# Heat of mixing from the composition of two crystals

Atoms A and B share the sites of a crystal. If unlike neighbours cost energy, mixing takes up heat. A calorimeter can find this heat: dissolve the alloy and the pure crystals in the same liquid, and compare the heats. A second experiment uses no calorimeter. Hold the alloy at a fixed temperature until it has separated as far as it will, then analyse the two crystals that result. One is poor in A, the other rich in A, and neither is pure. Their compositions also contain the heat of mixing.

To extract it, take a simple model in which the atoms are placed at random. With a fraction $x$ of A atoms, the mixing enthalpy per site is $\Omega x(1-x)$, where $\Omega$ measures the cost of unlike neighbours. At $x=1/2$ it equals $\Omega/4$. Against this cost works $T\Delta S$, the temperature times the entropy of mixing. The free energy is the difference between the two, and it is the same for $x$ and $1-x$. The coexisting crystals therefore sit at the bottoms of two equally deep valleys of free energy. At the bottom of a valley the free energy is level, so enthalpy and $T\Delta S$ have equal slopes:

$$\Omega(1-2x)=kT\ln\frac{1-x}{x},$$

where $k$ is the Boltzmann constant. Panel (a) draws the two sides of this equation for three chosen values of $\Omega$.

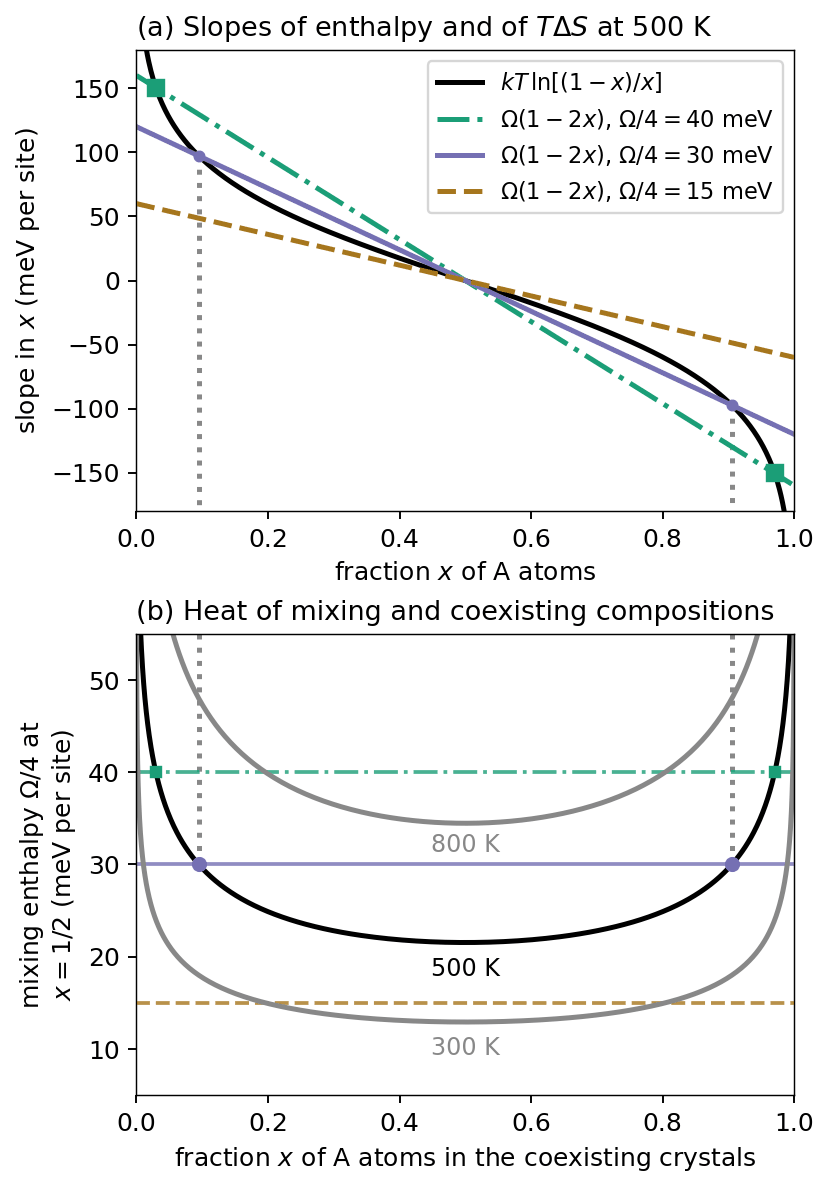

Follow the solid violet line in (a). It meets the black curve three times. Between the left dot and the centre the line lies above the curve: enthalpy rises faster than $T\Delta S$, so the free energy climbs. Beyond the centre the order is reversed and it falls. The central crossing is thus the top of a hill, and the two dots mark the valleys.

Now go down the left dotted line into panel (b), as far as the black curve. The height of the dot there is the heat of mixing of the half-and-half alloy, obtained from a composition and a temperature alone. You can check it in (a). At $x=0$ the violet line has the height $\Omega$; read that height and divide by four.

**One composition, three temperatures.** In (b), find where the dash-dotted line meets the 800 K curve on the left. Straight below, the dashed line meets the 300 K curve. Two alloys with very different heats of mixing, held at very different temperatures, separate into crystals of the same composition. The ratios of heat to temperature show why:

$$\frac{40\ \text{meV}}{800\ \text{K}}=\frac{15\ \text{meV}}{300\ \text{K}}=0.05\ \text{meV/K}.$$

Divide the equation above by $T$, and only $\Omega/T$ remains to fix $x$. An alloy that gives this same composition at 500 K should then have a heat of mixing of $0.05\times500=25$ meV per site. Test this on the black curve, at the composition you have just found.

The link also works as a test of the model. Measure the compositions at one temperature, read off the heat, and predict the compositions at another. If the prediction fails, or if the calorimeter disagrees, some assumption is wrong. Real atoms need not be placed at random, since they can avoid or prefer unlike neighbours, and crystals that remain joined can strain each other. Both effects are left out of these curves.

**When nothing separates.** At 500 K the dashed line in (b) passes below the whole black curve. In (a), the matching dashed line crosses the black curve only at the centre, where the free energy now has its single valley. Such an alloy stays mixed, and there are no two compositions to measure. Yet even this result can be set against the calorimeter. In the model, a half-and-half alloy separates at 500 K if its heat of mixing lies above the lowest point of the black curve, which is at $kT/2$, or about 22 meV per site. For an alloy that is still uniform after reaching equilibrium, the model therefore predicts a heat no higher than this. If the calorimeter finds more, something the model leaves out is keeping the alloy mixed. If it finds less, repeat the experiment at a lower temperature: either the predicted limit drops, or two crystals appear and their compositions predict the value itself.